Question: Why does an unrotated SiGe layer show an antisymmetric part in its displacement gradient?

I have a SiGe layer grown coherently on Si(001), with no lattice rotation. My displacement components u_i are written along the axes of the sample stage, which is turned by 2° about the crystal axis [010]. The derivatives are taken along the cubic axes of the crystal. I put the nine numbers into a 3×3 array and split it into trace, antisymmetric part and symmetric traceless part, as for any rank-2 tensor (9 = 1 + 3 + 5). The antisymmetric part is not zero. The split works for any array, so which assumption have I broken, and how much does it matter?

Answer

You have broken the assumption that both indices refer to the same axes. The array can still be split into 1 + 3 + 5 numbers, but the three pieces no longer carry weights 0, 1 and 2. In the model layer below, the mixed axes produce a false lattice rotation of 39.8 µrad and false shear components T(2,±1) equal to 2.14 % of the true T(2,0). If you differentiate positions instead of displacements, the false rotation grows to 34.9 mrad.

1. The result and its conventions

Let T_ij = ∂u_i/∂x_j, where x is the position in the relaxed, stress-free layer and all axes are right-handed and orthonormal. Repeated indices are summed. Define

t = T_kk
a_k = ε_kij T_ij
E_ij = (T_ij + T_ji)/2
S_ij = E_ij − (t/3) δ_ij

Then T_ij = (t/3) δ_ij + ½ ε_ijk a_k + S_ij.

For a dyad T_ij = A_i B_j, t is A·B and a is A×B. Take spherical vector components v(0) = v_z and v(±1) = ∓(v_x ± i v_y)/√2, and couple the first index to the second, in that order, with Clebsch–Gordan coefficients in the Condon–Shortley phase convention. This gives

T(0,0) = −t/√3
T(1,q) = (i/√2) a(q)
T(2,0) = (3T_zz − t)/√6
T(2,±1) = ∓[(T_xz + T_zx) ± i(T_yz + T_zy)]/2
T(2,±2) = [T_xx − T_yy ± i(T_xy + T_yx)]/2

Every tensor is a sum of dyads, so these linear formulas hold for every T.

2. Where the assumption enters

When the axes are turned, vector components change as v → Rv. If both indices refer to those axes, T → R T Rᵀ. Two steps then separate the weights:

• Tr(R T Rᵀ) = Tr(T RᵀR) = Tr T, so the trace is invariant.
• (R T Rᵀ)ᵀ = R Tᵀ Rᵀ, so a symmetric part stays symmetric and an antisymmetric part stays antisymmetric.

Both steps need the same R on the left and on the right. So does the coupling: the Clebsch–Gordan coefficients reduce the product of two weight-1 representations of one common rotation.

With separate rotations R₁ and R₂ for the two indices, T → R₁ T R₂ᵀ. Under all such pairs the nine components form a single irreducible set, because a product of irreducible representations of two independent groups is irreducible for the product group. There is then no invariant 1 + 3 + 5 split.

The damage can be isolated. Write

R₁ T R₂ᵀ = (R₁R₂ᵀ)(R₂ T R₂ᵀ).

The second bracket is a legitimate change of axes. The whole error sits in the mismatch Q = R₁R₂ᵀ, which acts on the first index alone. In your case R₂ = 1, and your array is M = QT.

3. The first correction

Let the stage axes be the crystal axes turned by a small angle θ about the unit vector n. The components of a fixed vector then change in the opposite sense:

Qv = v − θ n×v + O(θ²), or Q = 1 − θN + O(θ²), with Nv = n×v.

The first-order change of the array is −θNT. Split it into a commutator and an anticommutator:

−θNT = −(θ/2)(NT − TN) − (θ/2)(NT + TN).

The commutator term is what a proper change of axes by θ/2 would give. It turns each weight within itself and mixes nothing. All the mixing is in the anticommutator, which makes antisymmetric matrices out of symmetric ones and the reverse.

Symmetric part into weight 1. Use the principal axes of E, with principal values E₁, E₂, E₃. The element ij of NE + EN is N_ij(E_i + E_j) = N_ij(t − E_k), where k is the third axis. Since N_ij = −ε_ijk n_k, the term −(θ/2)(NE + EN) has the vector θ(t n − E n).

Antisymmetric part into weights 0 and 2. The antisymmetric part W of T acts as Wv = ½ v×a. The rule for a double vector product gives

NW + WN = (n·a)1 − ½(a nᵀ + n aᵀ).

Multiply by −θ/2 and separate the trace. Together with the commutator terms, the first-order changes are

δt = −θ n·a
δa = −(θ/2) n×a + θ(t n − E n)
δS = −(θ/2)(NS − SN) + (θ/2)[½(a nᵀ + n aᵀ) − ⅓(n·a)1]

So a tensor with a = 0 keeps its trace to first order but acquires a false weight-1 part unless E n = t n. Its weight-2 part is turned by half the angle, so to first order it lies midway between its crystal-axis and stage-axis forms.

4. Size in the SiGe layer

Take x, y, z along the cubic axes, with z along the film normal. For a coherent layer without rotation or shear, T = diag(e, e, f). I use a model layer with an assumed in-plane strain e = −0.01, and I assume that it has the elastic constants of silicon, C11 = 165.64 GPa and C12 = 63.94 GPa (compiled values, Oses 2018). The free surface requires

C11 f + 2 C12 e = 0, so f = −2(C12/C11) e = 0.00772.

The tilt is about y. Multiplying out M = QT with the full rotation gives these nonzero elements:

M_xx = e cos θ
M_xz = −f sin θ
M_yy = e
M_zx = e sin θ
M_zz = f cos θ

The false vector is therefore a_y = M_zx − M_xz = (e + f) sin θ. The first-order formula gives the same thing with sin θ replaced by θ, since t − E_yy = e + f. The numbers are −7.956 × 10⁻⁵ from the full product and −7.957 × 10⁻⁵ from the first-order formula.

Here are the spherical components in percent, for three choices: both indices on crystal axes; first index on stage axes and second on crystal axes (your array); both on stage axes.

T(0,0): crystal 0.70897; mixed 0.70889; stage 0.70897
T(1,±1): crystal 0; mixed −0.00398; stage 0
T(2,0): crystal 1.4469; mixed 1.4462; stage 1.4442
T(2,+1): crystal 0; mixed 0.0309; stage 0.0618
T(2,−1): the negative of T(2,+1) in each case
T(2,±2): crystal 0; mixed 3.05 × 10⁻⁴; stage 0.00108

T(1,0) vanishes in all three.

Weight 1. For small gradients the lattice rotation vector is ω = ½ curl u = −a/2. Your array therefore reports

ω_y = −½(e + f) sin θ = 39.8 µrad,

although the layer has not rotated. The stress condition reduces this number, because e + f = e(1 − 2C12/C11) and the bracket is 0.228 here. In a layer with C11 = 2C12 the false rotation would vanish.

Weight 2. The mixed array has T(2,±1) = ±½(f − e) sin θ, while the true crystal-axis value is zero. Relative to the true T(2,0) = 2(f − e)/√6, its magnitude is (√6/4) sin θ, or 2.14 %. The strain cancels from this ratio, so it depends on the tilt alone.

Weight 0. The trace changes by −(e + f)(1 − cos θ), which is second order in θ. That is 0.0113 % of the trace. A correct trace to this accuracy is thus no proof that the axes match.

Splitting the mixed array M = QT into its weights gives a false vector of first order in θ but a trace change of only second order. The plot shows the sizes of both, relative to the true trace, against the tilt about [010], with the in-plane strain held at e = −0.01 and the elastic constants at those of silicon. The trace change lies below the false vector throughout and falls faster as the tilt shrinks; at your 2° it is smaller by a factor of 57.

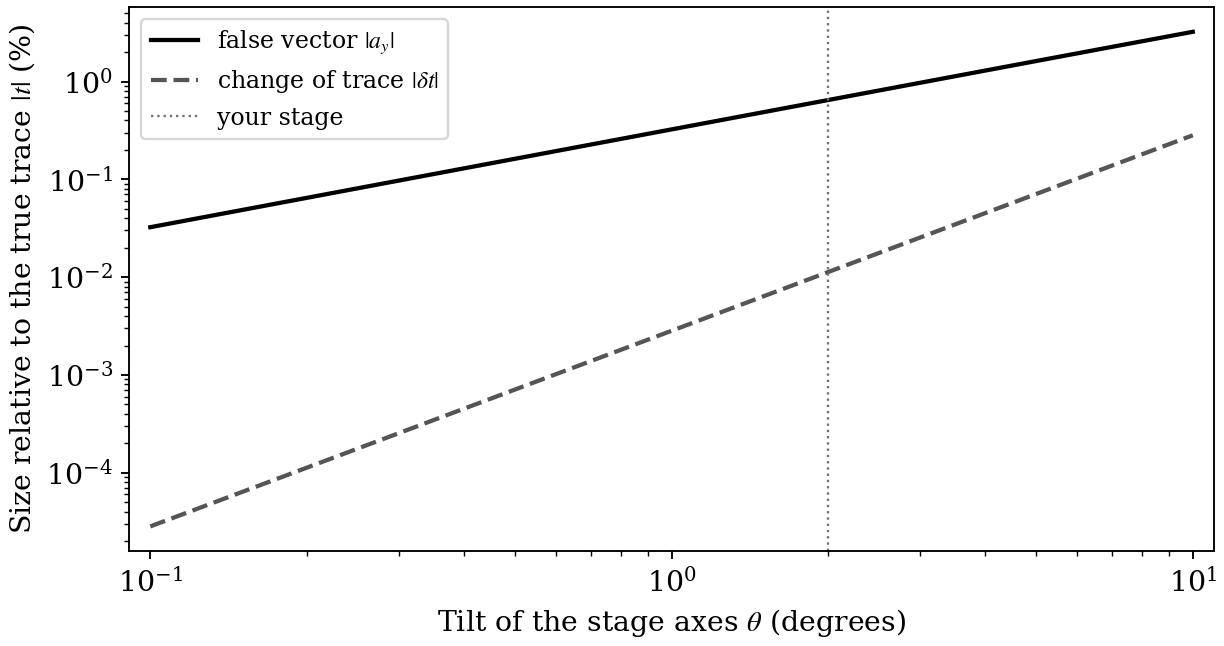

5. Check whether you differentiated positions

Suppose the array came from deformed positions x + u, written along the stage axes and differentiated along the crystal axes, with the unit matrix subtracted at the end. The result is then

P = Q(1 + T) − 1 = QT + (Q − 1).

The unit matrix has also been hit by Q, and it is far larger than the strain. The false rotation becomes

ω_y = −[1 + ½(e + f)] sin θ = −34.9 mrad.

Its magnitude is 876 times that of the displacement-based value. The trace shifts by −(2 + e + f)(1 − cos θ) = −0.00122, which is 9.91 % of the true trace. That shift would be read as a change of volume, although it comes from the tilt of the axes.

6. The repair

Turn the first index back before you split anything:

T = QᵀM for displacements
T = Qᵀ(P + 1) − 1 for positions

Alternatively, turn the second index forward as well and use MQᵀ = QTQᵀ, which is the displacement gradient with both indices on stage axes. Either choice restores the common rotation on which the weights rest, and the antisymmetric part of your layer is then zero.

If the tilt is unknown but its axis is [010], the model layer supplies it. Because T_zx = 0 and e ≠ 0, the first column of the displacement-based array gives M_zx/M_xx = tan θ. This uses the premise that the layer itself has neither rotation nor shear.